# Reading wall parameters from a travelling hot filament

A current filament in an avalanche device heats the material it occupies. If the heated side becomes less favourable for avalanche, the filament moves towards cold material. Here we derive its speed, then use it in reverse: from currents, voltages and speeds we infer how the filament walls respond to voltage and temperature.

## Model and conventions

The system is a model silicon carbide avalanche device. The filament has a front wall and a rear wall, a fixed distance $w$ apart, and travels at constant speed $v>0$. The premises are:

- Each wall expands outward, away from the filament, at speed $c=m(V-V_{co}-\kappa T)$. A negative $c$ means that the wall retreats into the filament. Here $V$ is the device voltage, common to both walls, $T$ is the temperature rise at the wall, and $m$, $V_{co}$ and $\kappa$ are positive constants.
- The front enters material with $T=0$.
- Heating is adiabatic: all the power $P=IV$ is deposited inside the filament, and no heat flows out of the material element that receives it.
- The heat capacity per volume $C$ is constant. The heated section $S$, normal to the motion, is constant too, and $T$ is uniform across it.

## Speed of the filament

Let $p(s)$ be the power density at distance $s$ behind the front. An element of material reaches distance $s$ after a time $s/v$, so $C\,dT=p\,ds/v$. Integration from front to rear, with $S\int_0^w p\,ds=P$, gives the temperature rise at the rear wall:

$$T_b=\frac{1}{Cv}\int_0^w p\,ds=\frac{P}{CSv}.$$

The shape of $p(s)$ and the width $w$ drop out.

For the width to stay fixed, both walls must move forward at $v$. Forward is outward for the front wall and inward for the rear wall, hence

$$m(V-V_{co})=v,\qquad m(V-V_{co}-\kappa T_b)=-v.$$

Subtracting the second equation from the first gives $2v=m\kappa T_b$. Inserting $T_b$ yields the square-root law

$$v=\sqrt{\frac{m\kappa P}{2CS}}.$$

The front-wall equation supplies a second relation, $V=V_{co}+v/m$. Together they make the inverse problem solvable.

## The problem

The following readings were made for this exercise and rounded as data are.

| Shot | $I$ (mA) | $V$ (V) | $v$ (m/s) |
|---|---|---|---|
| 1 | 50 | 100.3 | 270 |
| 2 | 100 | 102.7 | 378 |
| 3 | 200 | 105.9 | 552 |
| 4 | 400 | 110.9 | 790 |

The standard errors are $\sigma_V=$ 0.1 V and $\sigma_v=$ 5 m/s, rounding included. All these errors are independent, and the currents are taken as exact. The heated section measures 10 µm by 4 µm, and its area has a relative standard error of 3 %. The heat capacity is an assumed $C=$ 2.2 J cm⁻³ K⁻¹, with an assumed relative standard error of 5 %.

Find $m$, $V_{co}$ and $\kappa$, with their errors.

## Step 1: test the exponent

Let $u_i=\ln P_i-\overline{\ln P}$, where a bar denotes the mean over the $n=4$ shots. The least-squares exponent is

$$q=\frac{\sum_i u_i\ln v_i}{\sum_i u_i^2}.$$

We carry errors to first order and take derivatives at points that obey the model, which drops products of a residual and an error. With $q=1/2$ in the derivatives,

$$\delta q=\sum_i\frac{u_i}{\sum_j u_j^2}\left(\frac{\delta v_i}{v_i}-\frac{\delta V_i}{2V_i}\right).$$

Adding the independent contributions in quadrature gives $q=$ 0.496 ± 0.008. The data agree with the exponent $1/2$ within one standard error.

## Step 2: find $m$ and $V_{co}$

Fit the line $V=V_{co}+bv$, where $b=1/m$. With

$$D=\sum_i(v_i-\bar v)^2,\qquad g_i=\frac{v_i-\bar v}{D},$$

unweighted least squares in $V$ gives

$$b=\sum_i g_iV_i,\qquad V_{co}=\bar V-b\bar v.$$

An error $\delta v_i$ displaces a point from the line by $-b\,\delta v_i$ in the voltage direction. Therefore

$$\delta b=\sum_i g_i(\delta V_i-b\,\delta v_i),$$

$$\delta V_{co}=\sum_i\left(\frac1n-\bar v g_i\right)(\delta V_i-b\,\delta v_i).$$

Since $\sum_i g_i=0$ and $\sum_i g_i^2=1/D$, the standard errors are

$$\sigma_b=\sqrt{\frac{\sigma_V^2+b^2\sigma_v^2}{D}},\qquad \sigma_m=m^2\sigma_b,$$

$$\sigma_{V_{co}}=\sqrt{(\sigma_V^2+b^2\sigma_v^2)\left(\frac1n+\frac{\bar v^2}{D}\right)}.$$

The results are

- $m=$ 49.6 ± 0.89 m s⁻¹ V⁻¹
- $V_{co}=$ 94.9 ± 0.2 V

## Step 3: find $\kappa$

The square-root law says that $v^2/P$ is the same for every shot. Its mean is

$$A=\frac1n\sum_i\frac{v_i^2}{I_iV_i}=\frac{m\kappa}{2CS},$$

which evaluates to 1.42 × 10⁴ m² s⁻² W⁻¹. Solving for the temperature coefficient gives

$$\kappa=2CSAb.$$

The voltages and speeds enter both $A$ and $b$, so their errors must be combined before squaring. From the definition of $A$,

$$\frac{\delta A}{A}=\frac1n\sum_i\left(\frac{2\,\delta v_i}{v_i}-\frac{\delta V_i}{V_i}\right).$$

Adding $\delta b/b$ and collecting the terms of each reading,

$$\frac{\delta\kappa}{\kappa}=\frac{\delta C}{C}+\frac{\delta S}{S}+\sum_i\left(\frac{2}{nv_i}-g_i\right)\delta v_i+\sum_i\left(\frac{g_i}{b}-\frac{1}{nV_i}\right)\delta V_i.$$

The readings alone therefore contribute the relative error

$$r^2=\sigma_v^2\sum_i\left(\frac{2}{nv_i}-g_i\right)^2+\sigma_V^2\sum_i\left(\frac{g_i}{b}-\frac{1}{nV_i}\right)^2,$$

or $r=$ 2.4 %. Treating $A$ and $b$ as independent would give 2.2 %, which is too small because their errors are positively correlated in this data set.

With the independent errors of $C$ and $S$ added in quadrature, the total is 6.3 %. Hence

$$\kappa=2CSAb$$

has the value 50.5 ± 3.2 mV/K. This value rests on the assumed heat capacity and belongs to the model device.

## Step 4: return to the readings

Combining $v^2=AIV$ with $V=V_{co}+bv$ gives $v^2-AIbv-AIV_{co}=0$. The product of the roots is negative, so one root is positive:

$$v=\frac{AIb+\sqrt{(AIb)^2+4AIV_{co}}}{2}.$$

| Shot | Measured $v$ (m/s) | Model $v$ (m/s) |
|---|---|---|
| 1 | 270 | 267 |
| 2 | 378 | 382 |
| 3 | 552 | 549 |
| 4 | 790 | 795 |

Each difference is smaller than $\sigma_v$. For shot 4, the measured power and speed give a rear temperature rise $T_b=P/(CSv)$ of 638 K.

The measured speeds are set against the model speed as a function of current, with $A=$ 1.42 × 10⁴ m² s⁻² W⁻¹, $m=1/b=$ 49.6 m s⁻¹ V⁻¹ and $V_{co}=$ 94.9 V held fixed. All four readings lie close to the curve, which becomes less steep as the current grows.

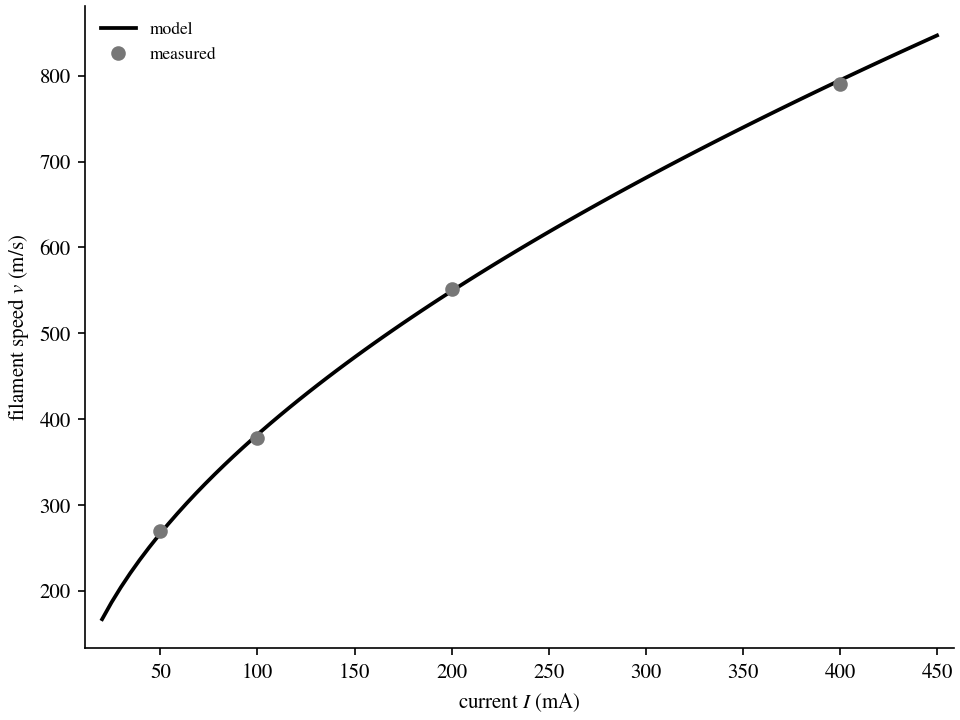

## What a different heat capacity changes

The fits for $m$, $V_{co}$ and $A$ do not contain $C$. The electrical and speed readings therefore determine $\kappa/C$ once $S$ is known, but cannot separate $\kappa$ from $C$.

Suppose the same readings are analysed with another assumed heat capacity, $C'=$ 1.6 J cm⁻³ K⁻¹. Then $\kappa'=\kappa C'/C$, which is 36.7 mV/K. The shift exceeds three times the total standard error found above, while $m$ and $V_{co}$ stay put.

A different question is what happens when the device itself has heat capacity $C'$, with $m$, $\kappa$, $S$ and $P$ unchanged. Now the speed changes by the factor

$$\frac{v'}{v}=\sqrt{\frac{C}{C'}},$$

equal to 1.17 here. The rear temperature rise changes by the same factor, since $T_b=2v/(m\kappa)$.